\section{Dead zone in a porous pellet for reaction orders below one}

\subsection{Statement and conventions}

A reactant of concentration $C$ diffuses into a porous pellet and is consumed there at the rate $kC^n$ per unit pellet volume. The pellet is a slab of half-thickness $L$, with $x$ measured from its midplane. Both faces are held at the concentration $C_s>0$, so the profile is symmetric about $x=0$. The flux is $-D_e\,dC/dx$ with a uniform effective diffusivity $D_e$. Temperature and $k$ are uniform, and the state is steady.

The setting is the dehydration of ethanol on alumina whose active sites are saturated,
\begin{equation}
\mathrm{C_2H_5OH}\rightarrow\mathrm{C_2H_4}+\mathrm{H_2O}.
\end{equation}
Saturation is taken to mean that the rate per volume equals $k$ wherever ethanol is present, which is the case $n=0$. The products are taken to have no influence on the rate or on the flux law. The derivations keep $n$ general in the slab, with $-1<n<1$.

With $u=C/C_s$ and $\xi=x/L$ the balance reads
\begin{equation}
u''=\phi^2 f(u),\qquad u'(0)=0,\qquad u(1)=1,\qquad
\phi^2=\frac{kL^2C_s^{\,n-1}}{D_e},
\label{eq:balance}
\end{equation}
where a prime denotes $d/d\xi$. The rate function is
\begin{equation}
f(u)=u^n\ \ (u>0),\qquad f(0)=0.
\label{eq:rate}
\end{equation}
The second part states that nothing reacts where no reactant is left. It has to be stated separately for $n\le 0$, since $u^n$ does not vanish as $u\to0$ in that case. A solution is a function $u\ge0$ with continuous $u$ and $u'$, which expresses continuous concentration and flux.

The effectiveness factor $\eta$ is the mean rate in the pellet divided by the rate at surface concentration. Since $f(1)=1$, integration of Eq.~\eqref{eq:balance} gives two forms of it,
\begin{equation}
\eta=\int_0^1 f(u)\,d\xi=\frac{u'(1)}{\phi^2}.
\label{eq:eta}
\end{equation}

The result to be derived is as follows. Let
\begin{equation}
\phi_c^2=\frac{2(1+n)}{(1-n)^2}.
\label{eq:phic}
\end{equation}
At $\phi=\phi_c$ the slab has the profile $u=\xi^{2/(1-n)}$, whose centre concentration is zero. For $\phi>\phi_c$ it has a profile with a dead zone $0\le\xi\le\lambda$, where
\begin{equation}
\lambda=1-\frac{\phi_c}{\phi},\qquad
u=\left(\frac{\xi-\lambda}{1-\lambda}\right)^{2/(1-n)}\ (\xi\ge\lambda),\qquad
\eta=\frac{1}{\phi}\sqrt{\frac{2}{n+1}}.
\label{eq:result}
\end{equation}
For $0\le n<1$ this profile is the sole solution when $\phi\ge\phi_c$, and no profile has an empty centre when $\phi<\phi_c$. For $-1<n<0$ the dead-zone profile exists under the same condition $\phi>\phi_c$, but a second type of profile can exist beside it. For $n=0$ the thresholds are $\phi_c^2=2$, $4$ and $6$ for a slab, a long cylinder and a sphere, with $L$ the radius in the last two cases.

\subsection{First derivation: quadrature of the balance}

\paragraph{Shape of the empty region.}
Because $f\ge0$, Eq.~\eqref{eq:balance} gives $u''\ge0$ wherever $u''$ is defined. With $u'(0)=0$ it follows that $u'\ge0$, so $u$ does not decrease from the centre to the surface. The set where $u=0$ is therefore either empty or an interval $0\le\xi\le\lambda$, which may shrink to the point $\lambda=0$. The two cases are treated in turn.

\paragraph{Profiles with an empty centre.}
At the edge of the empty interval both $u$ and $u'$ vanish, the first by definition and the second by continuity of the flux or, for $\lambda=0$, by symmetry. For $\xi>\lambda$ multiply Eq.~\eqref{eq:balance} by $2u'$ and integrate from the edge:
\begin{equation}
(u')^2=2\phi^2\int_0^u v^n\,dv=\frac{2\phi^2}{n+1}\,u^{n+1}.
\label{eq:first}
\end{equation}
The integral converges because $n>-1$. The positive root applies, since $u'\ge0$. Separation of the variables gives
\begin{equation}
\int_0^u v^{-(n+1)/2}\,dv=\frac{2}{1-n}\,u^{(1-n)/2}
=\phi\sqrt{\frac{2}{n+1}}\,(\xi-\lambda).
\label{eq:separate}
\end{equation}
This integral converges because $n<1$, so the concentration reaches zero at a finite depth. Multiplication by $(1-n)/2$ turns the factor on the right into $\phi(1-n)/\sqrt{2(1+n)}=\phi/\phi_c$, hence
\begin{equation}
u^{(1-n)/2}=\frac{\phi}{\phi_c}\,(\xi-\lambda).
\end{equation}
The surface condition $u(1)=1$ requires $1-\lambda=\phi_c/\phi$. Since $\lambda\ge0$, an empty centre requires $\phi\ge\phi_c$. Equality gives $\lambda=0$ and the threshold profile $\xi^{2/(1-n)}$. A larger $\phi$ gives the dead zone and the profile of Eq.~\eqref{eq:result}.

At the surface Eq.~\eqref{eq:first} gives $u'(1)=\phi\sqrt{2/(n+1)}$. Division by $\phi^2$, as in the second form of Eq.~\eqref{eq:eta}, gives the stated $\eta$.

\paragraph{Profiles with reactant at the centre.}
Let $u(0)=u_0>0$ and set $b=u_0^{\,n+1}$, so that $0<b<1$ for $\phi>0$. Integration from the centre now gives
\begin{equation}
(u')^2=\frac{2\phi^2}{n+1}\left(u^{n+1}-b\right).
\end{equation}
Separate the variables once more, integrate over $0\le\xi\le1$ and substitute $y^2=u^{n+1}-b$. Then
\begin{equation}
du=\frac{2y}{n+1}\,(y^2+b)^{-n/(n+1)}\,dy,
\end{equation}
and the modulus becomes a function of the centre value,
\begin{equation}
\phi=H(b)=\sqrt{\frac{2}{n+1}}\int_0^{\sqrt{1-b}}
(y^2+b)^{-n/(n+1)}\,dy.
\label{eq:H}
\end{equation}
Its value at $b=0$ is
\begin{equation}
H(0)=\sqrt{\frac{2}{n+1}}\int_0^1 y^{-2n/(n+1)}\,dy
=\sqrt{\frac{2}{n+1}}\;\frac{n+1}{1-n}=\phi_c .
\end{equation}

For $0\le n<1$ the exponent $-n/(n+1)$ is not positive. As $b$ grows, the integrand then does not increase, while the range of integration shrinks. Hence $H$ falls strictly, from $\phi_c$ at $b=0$ to zero at $b=1$. Each $\phi$ below $\phi_c$ belongs to one positive centre concentration, and no $\phi\ge\phi_c$ belongs to any. Together with the first case, this proves that the dead-zone profile is the sole solution for $\phi>\phi_c$.

For negative orders the integrand grows with $b$, and the argument no longer applies. The order $n=-1/2$ shows the consequence. Here
\begin{equation}
H(b)=2\int_0^{\sqrt{1-b}}(y^2+b)\,dy
=\frac{2}{3}\sqrt{1-b}\,(1+2b),
\label{eq:neg}
\end{equation}
so $\phi_c=H(0)=2/3$, whereas $H(1/2)=2\sqrt2/3$ is larger. At $\phi=2\sqrt2/3$ the slab therefore has two steady profiles: one with a dead zone, and one with the centre concentration $u_0=b^2=1/4$. The formula for $\eta$ in Eq.~\eqref{eq:result} belongs to the first of them.

\paragraph{Zero order in three shapes.}
Let $a=0,1,2$ for slab, cylinder and sphere, with $\xi$ the distance from the centre divided by $L$. For $n=0$ the balance is
\begin{equation}
\frac{1}{\xi^a}\left(\xi^a u'\right)'=\phi^2 f(u),\qquad
\phi^2=\frac{kL^2}{D_eC_s}.
\label{eq:shape}
\end{equation}
If reactant is present at every $\xi>0$, then $f=1$ there. One integration from the centre, where the total flow $\xi^a u'$ vanishes, gives $u'=\phi^2\xi/(a+1)$. A second integration, from the surface inwards, gives
\begin{equation}
u=1-\frac{\phi^2}{2(a+1)}\left(1-\xi^2\right).
\label{eq:parabola}
\end{equation}
The centre value is zero at $\phi^2=2(a+1)$, which is $2$, $4$ and $6$. For a larger $\phi$ the expression is negative near the centre, so the premise fails and a region of finite extent is empty. Conversely, let the region $\xi\le\rho$ be empty, with $\rho\ge0$. In the reacting part
\begin{equation}
u'=\frac{\phi^2}{a+1}\,\frac{\xi^{a+1}-\rho^{a+1}}{\xi^a}
\le\frac{\phi^2\xi}{a+1},
\end{equation}
and integration from $\rho$ to the surface gives $1\le\phi^2/[2(a+1)]$. An empty centre is thus impossible below the threshold.

\subsection{Second derivation: integral equations and uniqueness}

This derivation starts again from Eqs.~\eqref{eq:balance}--\eqref{eq:eta}. It uses neither the first integral nor the function $H$. The profile is constructed from the reaction that takes place between the edge of the dead zone and a given depth, and a separate argument shows whether other profiles are possible.

\paragraph{Construction.}
Suppose that the pellet is empty up to $\xi=\lambda$. The gradient at a point $s>\lambda$ is then $\phi^2$ times the reaction accumulated between $\lambda$ and $s$. A further integration, with the order of the two integrals exchanged, gives
\begin{equation}
u(\xi)=\phi^2\int_\lambda^\xi(\xi-t)\,f(u(t))\,dt .
\label{eq:volterra}
\end{equation}
Insert the trial function $u=A(\xi-\lambda)^m$ with $A>0$. The right-hand side becomes
\begin{equation}
\phi^2A^n\int_\lambda^\xi(\xi-t)(t-\lambda)^{mn}\,dt
=\frac{\phi^2A^n\,(\xi-\lambda)^{mn+2}}{(mn+1)(mn+2)} .
\end{equation}
Both sides have the same power if $m=mn+2$, so
\begin{equation}
m=\frac{2}{1-n},\qquad mn+1=m-1=\frac{1+n}{1-n}.
\end{equation}
The second quantity is positive for $-1<n<1$, which makes the integral convergent. Equality of the coefficients requires
\begin{equation}
A^{1-n}=\frac{\phi^2}{m(m-1)} .
\end{equation}
The surface condition is $A(1-\lambda)^m=1$. Raised to the power $1-n$, with $m(1-n)=2$, it becomes
\begin{equation}
(1-\lambda)^2=\frac{m(m-1)}{\phi^2},\qquad
m(m-1)=\frac{2(1+n)}{(1-n)^2}.
\label{eq:lambda}
\end{equation}
The edge lies inside the pellet if $\phi^2\ge m(m-1)$, and this number is $\phi_c^2$. At equality the edge is at the centre and $A=1$, so that $u=\xi^m$. Above it, Eq.~\eqref{eq:lambda} gives $\lambda=1-\phi_c/\phi$.

\paragraph{Effectiveness factor.}
The mean rate follows from the reaction summed over the active layer, without use of the surface gradient:
\begin{equation}
\eta=\int_\lambda^1\left(\frac{\xi-\lambda}{1-\lambda}\right)^{mn}d\xi
=\frac{1-\lambda}{mn+1}
=\frac{\phi_c}{\phi}\,\frac{1-n}{1+n}
=\frac1\phi\sqrt{\frac{2}{n+1}} .
\end{equation}
The last step inserts $\phi_c=\sqrt{2(1+n)}/(1-n)$.

\paragraph{Uniqueness for $0\le n<1$.}
Let $u_1$ and $u_2$ be two solutions at the same $\phi$, and let $w=u_1-u_2$. Then $w'(0)=0$ and $w(1)=0$. Multiply the difference of the two balances by $w$ and integrate by parts:
\begin{equation}
-\int_0^1(w')^2\,d\xi
=\phi^2\int_0^1\left[f(u_1)-f(u_2)\right](u_1-u_2)\,d\xi .
\label{eq:unique}
\end{equation}
For $0\le n<1$ the function $f$ does not decrease with $u$. This includes $n=0$, where $f$ steps from $0$ to $1$. The right-hand side is then not negative and the left-hand side is not positive, so both are zero. Hence $w'=0$, and the surface condition gives $w=0$. The constructed profile is thus the sole solution for $\phi\ge\phi_c$.

\paragraph{No empty centre below the threshold.}
Let $0\le n<1$ and $\phi<\phi_c$, and suppose that a solution $u$ with $u(0)=0$ exists. Put $X=\phi_c/\phi$, which exceeds 1, and consider a thicker slab $0\le\xi\le X$ with the same equation, zero gradient at $\xi=0$ and the value 1 at $\xi=X$. One solution is $(\xi/X)^m$, since $m(m-1)/X^2=\phi^2$. A second one is obtained by placing an empty layer of thickness $X-1$ in front of $u$: it is zero for $\xi\le X-1$ and equals $u(\xi-X+1)$ beyond. Value and gradient match at the joint, because $u(0)=u'(0)=0$. Equation~\eqref{eq:unique}, with the upper limit $X$, says that the two solutions coincide. But the first is positive at each $\xi>0$, while the second is zero in the added layer. The contradiction shows that the centre is not empty.

\paragraph{Zero order in three shapes.}
The centre concentration can be written as a weighted sum of the reaction in the pellet. Define a weight $g_a$ by $\xi^ag_a'=-1$ and $g_a(1)=0$:
\begin{equation}
g_0=1-\xi,\qquad g_1=-\ln\xi,\qquad g_2=\frac1\xi-1 .
\end{equation}
Multiply Eq.~\eqref{eq:shape} by $\xi^ag_a$ and integrate by parts. The boundary term vanishes at the surface because $g_a(1)=0$. It vanishes at the centre because $f\le1$ implies $\xi^au'\le\phi^2\xi^{a+1}/(a+1)$, and this tends to zero also after multiplication by $g_a$. What remains is
\begin{equation}
1-u(0)=\phi^2\int_0^1\xi^ag_a\,f(u)\,d\xi .
\label{eq:green}
\end{equation}
The integrals of $\xi^ag_a$ from $0$ to $1$ are $1/2$, $1/4$ and $1/6$ for $a=0,1,2$. Since $f\le1$, the depletion $1-u(0)$ is at most $\phi^2/2$, $\phi^2/4$ and $\phi^2/6$. The centre therefore retains reactant when $\phi^2$ is below $2$, $4$ and $6$. If instead $\phi^2$ exceeds the respective value, $f=1$ at every $\xi>0$ would make $u(0)$ negative in Eq.~\eqref{eq:green}. Some region is then without reaction, and the thresholds are those of the first derivation.

\subsection{Ethanol on a saturated alumina slab}

Consider a model slab of half-thickness 2 mm at 520 K in gas with an ethanol partial pressure of 10 kPa. The assumed parameters are a saturated rate $k$ of 5 mol\,m$^{-3}$\,s$^{-1}$ and an effective diffusivity $D_e$ of 2 mm$^2$\,s$^{-1}$. With $R$ the gas constant and $p$ the partial pressure, the ideal-gas law $C_s=p/(RT)$ gives 2.31 mol\,m$^{-3}$.

Equation~\eqref{eq:balance} with $n=0$ then gives $\phi^2=$ 4.32. This exceeds 2, so the slab has a dead zone. It occupies the fraction $\lambda=$ 0.320 of the half-thickness, or 0.640 mm on each side of the midplane, and the effectiveness factor is 0.680. For $n=0$ the two fractions add up to one, because each active volume element reacts at the full rate $k$.

A cylinder and a sphere whose radius equals this half-thickness have the same $\phi^2$. The value lies above 4 and below 6. The cylinder therefore has a dead zone, while the sphere is supplied throughout and has the centre concentration $u(0)=1-\phi^2/6=$ 0.279.

The dead zone also changes the measured reaction order. The mean rate in the slab is $\eta kC_s^n$, and $\phi$ varies as $C_s^{(n-1)/2}$. Beyond the threshold the mean rate consequently varies as
\begin{equation}
\eta\,kC_s^n\propto C_s^{(n+1)/2}.
\label{eq:order}
\end{equation}
A reaction of zero order thus appears as one of order $1/2$. In the model slab this holds below the partial pressure
\begin{equation}
p_c=\frac{kL^2RT}{2D_e},
\end{equation}
which is 21.6 kPa. Above $p_c$ the whole slab reacts at the rate $k$, and the measured order is zero.

The flat stretch at zero concentration widens as the partial pressure falls below $p_c$, while above $p_c$ reactant remains at the midplane. The curves are the zero-order profiles $u(\xi)$ of the model slab at four partial pressures, with $L=$ 2 mm, $T=$ 520 K, $k=$ 5 mol\,m$^{-3}$\,s$^{-1}$ and $D_e=$ 2 mm$^2$\,s$^{-1}$ held fixed. At $p_c$ itself the concentration reaches zero only at the midplane.

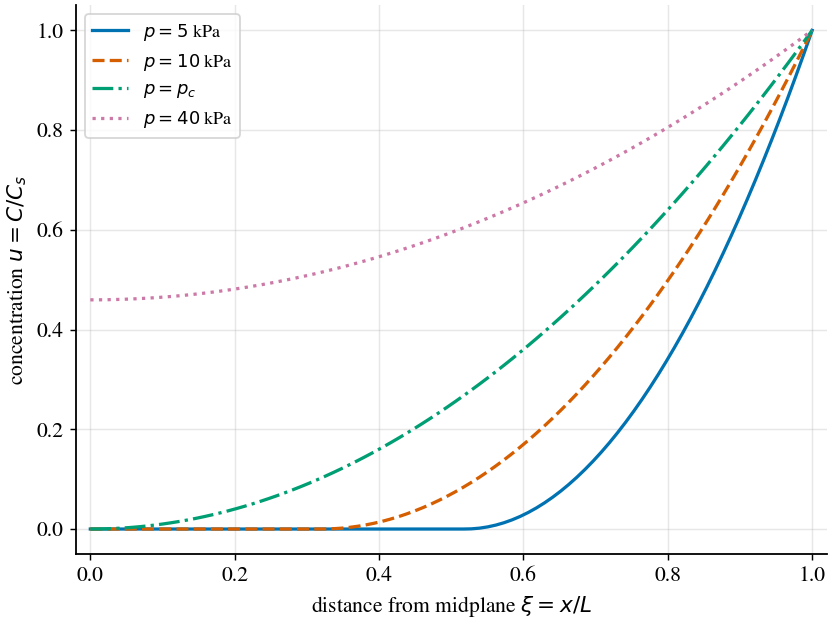

\subsection{What each route assumes}

\paragraph{Common premises.}
Both routes take a steady, isothermal pellet with uniform $k$ and $D_e$, a flux proportional to the concentration gradient, and a surface held at $C_s$. Both take the power law to hold down to vanishing concentration and the rate to be zero where the reactant is absent. For ethanol on alumina this means that the saturated rate is assumed to persist up to the edge of the dead zone.

\paragraph{The quadrature.}
The first route multiplies the balance by the gradient. This gives a first integral because the slab equation does not contain $\xi$ explicitly. The condition $n>-1$ enters through the convergence of the integrated rate in Eq.~\eqref{eq:first}, and $n<1$ through the finite depth in Eq.~\eqref{eq:separate}. No form of the profile is assumed. The sign of $n$ enters at one place, the monotonic fall of $H$, and the same function displays the additional profile at $n=-1/2$. For the cylinder and the sphere the route uses the constant rate of a zero-order reaction, which permits direct integration.

\paragraph{The integral equations.}
The second route assumes a power of the distance from the edge as trial function. The trial succeeds because the rate is itself a power of concentration. The condition $n>-1$ enters through the convergence of the integral over the trial rate. That no other profile exists is proved separately and requires a rate that does not decrease with concentration, hence $n\ge0$. For $-1<n<0$ this route establishes that the dead-zone profile exists, and leaves open whether others do. The argument below the threshold also uses that a planar layer can be shifted without change of its equation. For the three shapes at zero order the route requires no solved profile: the bound $f\le1$ and the weights $g_a$ suffice.